# The electron–electron cusp of the pair density and of the hole

## Conventions and premises

Lengths are in bohr and energies in hartree. A system of $N$ nonrelativistic electrons at coupling $\lambda$ has the Hamiltonian

$$H_\lambda=\sum_i\left[-\tfrac12\nabla_i^2+v_\lambda(\mathbf r_i)\right]+\sum_{i<j}\frac{\lambda}{|\mathbf r_i-\mathbf r_j|},\qquad 0\le\lambda\le1 .$$

Along the adiabatic connection, $v_\lambda$ is chosen so that the normalized ground state $\Psi_\lambda$ has the same density $n(\mathbf r)$ at every $\lambda$. We assume that this potential exists and that $\Psi_\lambda$ passes continuously from the Kohn–Sham determinant at $\lambda=0$ to the physical state at $\lambda=1$. The reference point $\mathbf r$ lies where $n>0$ and where $n$ and $v_\lambda$ are smooth, which excludes the positions of nuclei.

With $X$ standing for the positions and spins of the other $N-2$ electrons, the spin-resolved pair density is

$$P^\lambda_{\sigma\sigma'}(\mathbf r,\mathbf r')=N(N-1)\int dX\,|\Psi_\lambda(\mathbf r\sigma,\mathbf r'\sigma',X)|^2 .$$

Its sum over both spins, $P^\lambda$, defines the exchange-correlation hole:

$$P^\lambda(\mathbf r,\mathbf r')=n(\mathbf r)\left[n(\mathbf r')+n^\lambda_{xc}(\mathbf r,\mathbf r')\right].\tag{1}$$

Angle brackets denote the average over the direction of $\mathbf u=\mathbf r'-\mathbf r$ at fixed $\mathbf r$ and fixed $u=|\mathbf u|$. Derivatives at $u=0$ are taken from the right.

## Problem 1. The hole at contact

Find the integral of the hole over $\mathbf r'$, and express its on-top value $n^\lambda_{xc}(\mathbf r,\mathbf r)$ through the pair density.

*Predict first: which spin pairs can be found at the same point?*

**Solution.** Integrating $P^\lambda$ over $\mathbf r'$ gives $(N-1)\,n(\mathbf r)$. By (1), the hole therefore integrates to $(N-1)-N=-1$ at every coupling.

Antisymmetry makes the wavefunction vanish when two electrons have the same position and the same spin, so $P^\lambda_{\sigma\sigma}(\mathbf r,\mathbf r)=0$. The two antiparallel terms are equal at contact, which leaves

$$n(\mathbf r)+n^\lambda_{xc}(\mathbf r,\mathbf r)=\frac{P^\lambda(\mathbf r,\mathbf r)}{n(\mathbf r)}=\frac{2P^\lambda_{\uparrow\downarrow}(\mathbf r,\mathbf r)}{n(\mathbf r)}\ge0 .\tag{2}$$

This is the density of the other electrons at the position of the reference electron. The inequality shows that the on-top hole cannot be deeper than $-n(\mathbf r)$.

## Problem 2. Two electrons meet

Use the separation $\mathbf u=\mathbf r_2-\mathbf r_1$ and the midpoint $\mathbf R=(\mathbf r_1+\mathbf r_2)/2$. As a regularity premise, take $\Psi_\lambda=A+uB$ near $u=0$, with $A$ and $B$ smooth in all Cartesian coordinates while the other electrons are away from the pair. Find the first two terms of each partial wave in $\mathbf u$.

*Predict first: the repulsion $\lambda/u$ diverges while $E\Psi_\lambda$ stays finite. Which term cancels the divergence?*

**Solution.** The kinetic energy of the pair is $-\nabla_u^2-\tfrac14\nabla_R^2$, where the coefficient of $\nabla_u^2$ reflects the reduced mass $1/2$. The Schrödinger equation becomes

$$\left(-\nabla_u^2+\frac{\lambda}{u}\right)\Psi_\lambda=(E-H')\Psi_\lambda .$$

Here $H'$ contains the remaining kinetic energies and the potentials that are smooth at $u=0$. The right side thus has the same form as $\Psi_\lambda$: a smooth function plus $u$ times a smooth function.

Project on a spherical harmonic $Y_{\ell m}(\hat{\mathbf u})$. A polynomial of degree below $\ell$ contains no such harmonic, so this component of a smooth function is $O(u^\ell)$. The radial function $f=u^\ell(\alpha_0+\alpha_1u+\dots)$ then satisfies

$$-f''-\frac2u f'+\frac{\ell(\ell+1)}{u^2}f+\frac\lambda u f=O(u^\ell).$$

The first three terms turn a power $u^p$ into $[\ell(\ell+1)-p(p+1)]\,u^{p-2}$. They annihilate $u^\ell$ and turn $u^{\ell+1}$ into $-2(\ell+1)u^{\ell-1}$. The coefficient of $u^{\ell-1}$ must vanish, so $\lambda\alpha_0-2(\ell+1)\alpha_1=0$, and

$$f=\alpha_0u^\ell(1+a_\ell u)+O(u^{\ell+2}),\qquad a_\ell=\frac{\lambda}{2(\ell+1)} .\tag{3}$$

The relative kinetic energy cancels the divergence. The ratio $a_\ell$ is independent of the energy, the external potential and the positions of the other electrons, all of which can affect the amplitude $\alpha_0$.

## Problem 3. From the wavefunction to the pair density

Find the small-$u$ form of $\langle P^\lambda_{\uparrow\downarrow}\rangle$ and $\langle P^\lambda_{\sigma\sigma}\rangle$. Assume that expansions in $u$ may be integrated term by term over $X$.

*Predict first: equation (3) holds at fixed midpoint, whereas the hole keeps one electron fixed. Does this shift change the slope?*

**Solution.** For antiparallel spins, both $\ell=0$ and $\ell=1$ appear at first order. With $a_0=\lambda/2$,

$$\Psi_\lambda=A_0(\mathbf R,X)\left(1+\tfrac12\lambda u\right)+\mathbf b(\mathbf R,X)\cdot\mathbf u+O(u^2).$$

Fixing the first electron at $\mathbf r$ means $\mathbf R=\mathbf r+\mathbf u/2$. Expanding about $\mathbf r$ and squaring gives

$$|\Psi_\lambda|^2=|A_0|^2(1+\lambda u)+2\,\mathrm{Re}\left[A_0^*\left(\mathbf b+\tfrac12\nabla A_0\right)\right]\cdot\mathbf u+O(u^2).$$

The term containing the vector $\mathbf u$ is odd under $\mathbf u\to-\mathbf u$ and averages to zero. The term containing the length $u$ survives. Integration over $X$ gives

$$\langle P^\lambda_{\uparrow\downarrow}\rangle=P^\lambda_{\uparrow\downarrow}(\mathbf r,\mathbf r)\,(1+\lambda u)+O(u^2).\tag{4}$$

*Pause and predict: for parallel spins, which power of $u$ comes first, and is the relative correction again $\lambda u$?*

For parallel spins, antisymmetry makes $\Psi_\lambda$ odd in $\mathbf u$ at fixed $\mathbf R$, which removes the even partial waves. With $a_1=\lambda/4$ and a new amplitude $\mathbf b$,

$$\Psi_\lambda=\mathbf b(\mathbf R,X)\cdot\mathbf u\left(1+\tfrac14\lambda u\right)+O(u^3).$$

The shift to $\mathbf R=\mathbf r+\mathbf u/2$ adds to $|\Psi_\lambda|^2$ a term cubic in the components of $\mathbf u$, and its angular average vanishes. Since $\langle|\mathbf b\cdot\mathbf u|^2\rangle=|\mathbf b|^2u^2/3$,

$$\langle P^\lambda_{\sigma\sigma}\rangle=C_\sigma u^2\left(1+\tfrac12\lambda u\right)+O(u^4),\tag{5}$$

where $C_\sigma=\tfrac13N(N-1)\int dX\,|\mathbf b(\mathbf r,X)|^2$. In both spin channels the shift drops out at the order kept. The relative correction for parallel pairs is half that for antiparallel pairs.

## Problem 4. A check in a harmonic trap

Two electrons move in the potential $\omega^2r^2/2$. For given $\lambda>0$, find the frequency at which $f=u^\ell(1+au)e^{-\omega u^2/4}$ solves the relative motion. Then test (4) and (5) with the reference electron away from the centre.

*Predict first: does the relative slope depend on the distance of that electron from the centre?*

**Solution.** Because $r_1^2+r_2^2=2R^2+u^2/2$, the relative Hamiltonian is $-\nabla_u^2+\omega^2u^2/4+\lambda/u$. Call its eigenvalue $\epsilon$. Substituting $f=u^\ell q(u)e^{-\omega u^2/4}$ gives

$$-q''-\frac{2(\ell+1)}{u}q'+\omega uq'+\left[\omega\left(\ell+\tfrac32\right)-\epsilon+\frac\lambda u\right]q=0 .$$

For $q=1+au$, the powers $u^{-1}$, $u^1$ and $u^0$ give, in that order,

$$a=\frac{\lambda}{2(\ell+1)},\qquad \epsilon=\omega\left(\ell+\tfrac52\right),\qquad \omega=\lambda a .$$

Multiply by the centre-of-mass ground state $e^{-\omega R^2}$. Take the singlet with $\ell=0$, or the parallel-spin triplet with $\ell=1$ and $m=0$. Place the reference electron on the $z$ axis at distance $r$, and let $\mu$ be the cosine of the polar angle of $\mathbf u$. For these two states,

$$\langle|\Psi|^2\rangle\propto u^{2\ell}(1+a_\ell u)^2\,e^{-\omega(2r^2+u^2)}\int_{-1}^{1}\mu^{2\ell}e^{-2\omega ru\mu}\,d\mu .$$

The substitution $\mu\to-\mu$ shows that the integral is even in $u$, as is the Gaussian. The relative slope is therefore $2a_\ell$ at every $r$. It equals $\lambda$ for the singlet and $\lambda/2$ for the triplet, in agreement with (4) and (5).

## Problem 5. The cusp of the hole

Find the slope of $\langle n^\lambda_{xc}\rangle$ at $u=0$, and divide it between exchange and correlation.

*Predict first: is the slope proportional to the depth of the hole, or to the density that remains at contact?*

**Solution.** Sum (4) and (5) over spins. Parallel pairs contribute neither a constant nor a linear term, so

$$\langle P^\lambda\rangle=P^\lambda(\mathbf r,\mathbf r)(1+\lambda u)+O(u^2).$$

A smooth density has $\langle n(\mathbf r+\mathbf u)\rangle=n(\mathbf r)+O(u^2)$. Averaging (1), differentiating and using (2) gives the cusp condition

$$\boxed{\;\left.\frac{d\langle n^\lambda_{xc}\rangle}{du}\right|_{u=0}=\lambda\left[n(\mathbf r)+n^\lambda_{xc}(\mathbf r,\mathbf r)\right]\;}\tag{6}$$

The slope follows the density that remains, and by (2) it is nonnegative. It vanishes in a fully spin-polarized system, which has no antiparallel pairs.

The exchange hole $n_x$ is the hole at $\lambda=0$, so its slope is zero. The whole slope belongs to the correlation hole $n_c^\lambda=n^\lambda_{xc}-n_x$. A determinant of doubly occupied orbitals has $P^0_{\uparrow\downarrow}(\mathbf r,\mathbf r)=n^2/4$, so (2) gives $n_x(\mathbf r,\mathbf r)=-n/2$. In that case

$$\left.\frac{d\langle n^\lambda_c\rangle}{du}\right|_{u=0}=\lambda\left[\tfrac12n(\mathbf r)+n^\lambda_c(\mathbf r,\mathbf r)\right].$$

Equation (6) constrains the design of a model hole: once the on-top value is chosen, the slope is fixed. A smooth function of $u^2$, such as a Gaussian, has zero slope and violates (6) unless $\lambda=0$ or its on-top value is $-n$.

## Problem 6. Averaging over the coupling

Under the premises stated at the start, the adiabatic-connection formula reads

$$E_{xc}=\frac12\int d^3r\,n(\mathbf r)\int d^3u\,\frac{\langle\bar n_{xc}\rangle}{u},\qquad \bar n_{xc}=\int_0^1n^\lambda_{xc}\,d\lambda .$$

Find the slope of the averaged hole. Here and below, assume that the remainders of the expansions are uniform in $\lambda$, so that expanding and averaging commute.

*Predict first: can the factor $\lambda$ in (6) be replaced by its mean, $1/2$?*

**Solution.** Write $p(\lambda)=P^\lambda(\mathbf r,\mathbf r)$ and take it to be positive. By (2) and (6), the averaged slope is $\int_0^1\lambda\,p\,d\lambda/n$, while $n+\bar n_{xc}(\mathbf r,\mathbf r)=\int_0^1p\,d\lambda/n$. Hence

$$\left.\frac{d\langle\bar n_{xc}\rangle}{du}\right|_{u=0}=\lambda_{\rm eff}\left[n(\mathbf r)+\bar n_{xc}(\mathbf r,\mathbf r)\right],\qquad \lambda_{\rm eff}=\frac{\int_0^1\lambda\,p\,d\lambda}{\int_0^1p\,d\lambda}.\tag{7}$$

The effective coupling is a mean weighted by the on-top pair density. To compare it with $1/2$, pair the couplings on either side of the midpoint:

$$\int_0^1\left(\lambda-\tfrac12\right)p\,d\lambda=\int_0^{1/2}s\left[p\left(\tfrac12+s\right)-p\left(\tfrac12-s\right)\right]ds .$$

A constant $p$ gives $\lambda_{\rm eff}=1/2$. If $p$ decreases strictly with coupling, the bracket is negative and $\lambda_{\rm eff}<1/2$.

## Problem 7. The cusp in wavevector space

In a uniform, isotropic, spin-unpolarized gas, define pair distributions by $P^\lambda=n^2g_\lambda(u)$ and $P^\lambda_{\sigma\sigma'}=(n/2)^2g^\lambda_{\sigma\sigma'}(u)$. Then $g_\lambda=(g^\lambda_{\uparrow\uparrow}+g^\lambda_{\uparrow\downarrow})/2$, and the hole is $n(g_\lambda-1)$. Find the large-$k$ form of the structure factor

$$S_\lambda(k)=1+n\int d^3u\,[g_\lambda(u)-1]\,e^{-i\mathbf k\cdot\mathbf u}.$$

Assume that $F(u)=u[g_\lambda(u)-1]$ is smooth for $u\ge0$, and that it and its derivatives are integrable and vanish at infinity.

*Predict first: does $S_\lambda$ approach 1 from above or from below, and with which power of $k$?*

**Solution.** In this notation (6) becomes

$$g_\lambda'(0)=\lambda g_\lambda(0),\qquad g_\lambda(0)=\tfrac12g^\lambda_{\uparrow\downarrow}(0).\tag{8}$$

The angular integration gives $S_\lambda-1=(4\pi n/k)\int_0^\infty F\sin ku\,du$. Repeated integration by parts leaves boundary terms at the origin:

$$\int_0^\infty F\sin ku\,du=\frac{F(0)}{k}-\frac{F''(0)}{k^3}+\frac{F^{(4)}(0)}{k^5}+O(k^{-7}).$$

Here $F(0)=0$, $F''(0)=2g_\lambda'(0)$ and $F^{(4)}(0)=4g_\lambda'''(0)$. Therefore

$$S_\lambda(k)-1=-\frac{8\pi n\,g_\lambda'(0)}{k^4}+\frac{16\pi n\,g_\lambda'''(0)}{k^6}+O(k^{-8}),\tag{9}$$

and (8) turns the leading term into

$$\boxed{\;S_\lambda(k)-1\simeq-\frac{8\pi\lambda n\,g_\lambda(0)}{k^4}\qquad(k\to\infty)\;}\tag{10}$$

For $\lambda g_\lambda(0)>0$ the approach is from below, and the leading term comes from antiparallel pairs. By (5), parallel pairs have $g^\lambda_{\uparrow\uparrow}=c_\lambda u^2(1+\lambda u/2)+O(u^4)$ with a constant $c_\lambda\ge0$. Their first derivative at contact is zero and their third is $3\lambda c_\lambda$. With their weight $1/2$, they contribute $+24\pi\lambda n\,c_\lambda/k^6$ to (9).

*Pause and predict: how does the energy carried by wavevectors above a cutoff $K$ fall with $K$?*

The Fourier transform of $1/u$ is $4\pi/k^2$. With bars denoting averages over $\lambda$, Parseval's theorem turns the energy formula of Problem 6 into an energy per electron

$$\varepsilon_{xc}=\frac12\int\frac{d^3k}{(2\pi)^3}\,\frac{4\pi}{k^2}\,[\bar S(k)-1]=\frac1\pi\int_0^\infty[\bar S(k)-1]\,dk .$$

Inserting the average of (10), the part from $k>K$ has the leading large-$K$ term

$$\Delta\varepsilon_{xc}(K)=-\frac{8n\,\bar g'(0)}{3K^3},\qquad \bar g'(0)=\int_0^1\lambda g_\lambda(0)\,d\lambda .\tag{11}$$

## Problem 8. A model for the on-top value

Equation (8) fixes the ratio of slope to value and leaves $g_\lambda(0)$ open. To supply it, adopt a model in which an antiparallel pair occupies an s wave $f(u)$ of zero relative energy in the screened potential

$$V(u)=\frac{\lambda/L}{e^{u/L}-1}.$$

The screening length $L$ is an assumed parameter, independent of $\lambda$. The model's prescription for the on-top value is $g^\lambda_{\uparrow\downarrow}(0)=|f(0)/f(\infty)|^2$. Calculate $g_\lambda(0)$.

*Predict first: does screening change the relative slope of $f$, its amplitude at contact, or both?*

**Solution.** Put $x=u/L$, $\gamma=\lambda L$ and $\chi=xf$, with the normalization $f(0)=1$. The equation $(-\nabla_u^2+V)f=0$ becomes $d^2\chi/dx^2=\gamma\chi/(e^x-1)$. With $z=1-e^{-x}$ we have $d/dx=(1-z)\,d/dz$, and so

$$z\frac{d}{dz}\left[(1-z)\frac{d\chi}{dz}\right]=\gamma\chi .$$

Insert $\chi=\sum_{m\ge1}\beta_mz^m/m$ with $\beta_1=1$. Equal powers of $z$ give $m(\beta_{m+1}-\beta_m)=\gamma\beta_m/m$, or

$$\beta_{m+1}=\beta_m\left(1+\frac{\gamma}{m^2}\right).$$

Near the origin $\chi=x+\gamma x^2/2+\dots$, which means $f=1+\lambda u/2+\dots$. The relative slope agrees with (3) for any $L$.

At large distance, $f$ tends to the limit of $d\chi/dx=1+\sum_{m\ge1}(\beta_{m+1}-\beta_m)z^m$. The terms are nonnegative, and at $z=1$ the sum telescopes to the limit of $\beta_m$. Euler's product for the hyperbolic sine gives

$$f(\infty)=\prod_{m=1}^\infty\left(1+\frac{\gamma}{m^2}\right)=\frac{\sinh t}{t},\qquad t=\pi\sqrt{\lambda L}.$$

The model's on-top value is therefore

$$g_\lambda(0)=\frac12\left(\frac{t}{\sinh t}\right)^2.\tag{12}$$

Screening sets the amplitude. The value starts from the exchange result $1/2$ at $\lambda=0$ and decreases strictly, since each factor of the product grows with $\lambda$.

## Problem 9. Jellium at $r_s$ = 4

Take the unpolarized uniform gas in a neutralizing background, with $n=3/(4\pi r_s^3)$ and Fermi wavevector $k_F=(3\pi^2n)^{1/3}$.

(a) Evaluate the coefficients that follow from the cusp without a model.

(b) With the assumed screening length $L$ = 1 bohr, find the on-top value, slope and tail as functions of coupling.

(c) Find $\lambda_{\rm eff}$ and evaluate (11) at $K/k_F$ = 5.

*Predict first: does stronger coupling keep making the hole steeper at contact?*

**Solution.** (a) The density is 0.00373 bohr$^{-3}$ and $k_F$ is 0.480 bohr$^{-1}$. In the scaled distance $y=k_Fu$, antiparallel pairs go as $1+\lambda y/k_F$ and parallel pairs as $y^2[1+\lambda y/(2k_F)]$. At full coupling the two coefficients of $y$ in these factors are 2.08 and 1.04.

Using $n=k_F^3/(3\pi^2)$, equation (10) becomes

$$S_\lambda(k)-1\simeq-D_\lambda\left(\frac{k_F}{k}\right)^4,\qquad D_\lambda=\frac{8}{3\pi k_F}\,\lambda g_\lambda(0).$$

At this density $D_\lambda$ is 1.77 times $\lambda g_\lambda(0)$.

(b) Equations (8) and (12) give the following values. The entries for $\lambda>0$ rest on the assumed $L$ and belong to the model, as do the couplings, on-top values, slopes, tail coefficients and energies computed from (12) below.

| $\lambda$ | $g_\lambda(0)$ | $g_\lambda'(0)$ in bohr$^{-1}$ | $D_\lambda$ |
|---|---|---|---|
| 0 | 1/2 | 0 | 0 |
| 1/4 | 0.233 | 0.0582 | 0.103 |
| 1/2 | 0.119 | 0.0594 | 0.105 |
| 3/4 | 0.0647 | 0.0485 | 0.0859 |
| 1 | 0.0370 | 0.0370 | 0.0655 |

The slope rises and then falls, because the growing factor $\lambda$ multiplies a decreasing on-top value. By (12) it is proportional to $t^4/\sinh^2t$, whose maximum satisfies $t\coth t=2$. The root is $t$ = 1.92, corresponding to $\lambda$ = 0.372.

Compared with the slope $g_\lambda'(0)=\lambda g_\lambda(0)$ for the assumed $L$ = 1 bohr, the slope for half that screening length peaks higher and at stronger coupling, and the slope for twice that length peaks lower and at weaker coupling. All three curves, plotted against $\lambda$ from (8) and (12), start as $\lambda/2$, which the exchange on-top value fixes without a model. The position and height of the maximum both scale as $1/L$, so they depend on the assumed screening.

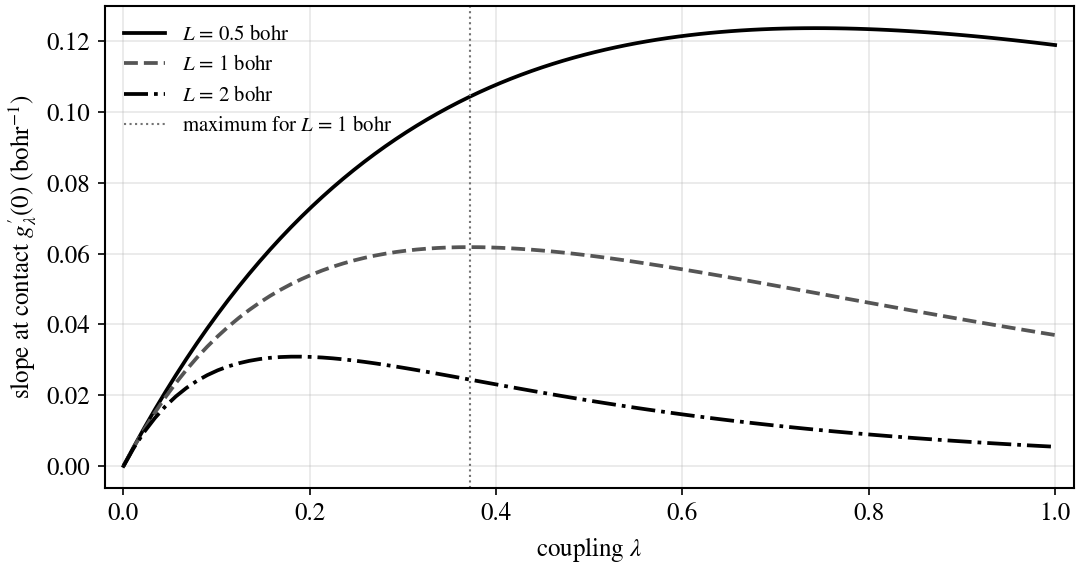

At full coupling the on-top hole $n[g_1(0)-1]$ is −0.00359 bohr$^{-3}$. The density remaining at contact is 1.38 × 10⁻⁴ bohr$^{-3}$, so (6) gives the hole a slope of 1.38 × 10⁻⁴ bohr$^{-4}$.

(c) Changing the variable from $\lambda$ to $t$, with upper limit $t_1=\pi\sqrt L$, gives

$$\bar g(0)=\frac{1}{\pi^2L}\int_0^{t_1}\frac{t^3\,dt}{\sinh^2t},\qquad \bar g'(0)=\frac{1}{\pi^4L^2}\int_0^{t_1}\frac{t^5\,dt}{\sinh^2t}.$$

Numerical integration yields $\bar g(0)$ = 0.163 and $\bar g'(0)$ = 0.0489 bohr$^{-1}$. Their ratio in (7) is $\lambda_{\rm eff}$ = 0.300, below $1/2$ as Problem 6 requires for a decreasing on-top value. At the stated cutoff, the leading term (11) is −0.959 meV per electron, and doubling the cutoff divides it by 8.

Imposing the full-coupling condition $\bar g'(0)=\bar g(0)$ on this averaged hole would overstate its slope, its $k^{-4}$ tail and the energy term (11) by the same factor, 3.34. With the cusp imposed at each coupling before averaging, the model's averaged hole leaves $u=0$ with a slope of 1.82 × 10⁻⁴ bohr$^{-4}$, and $\bar S(k)-1$ approaches zero as $(k_F/k)^4$ times −0.0865.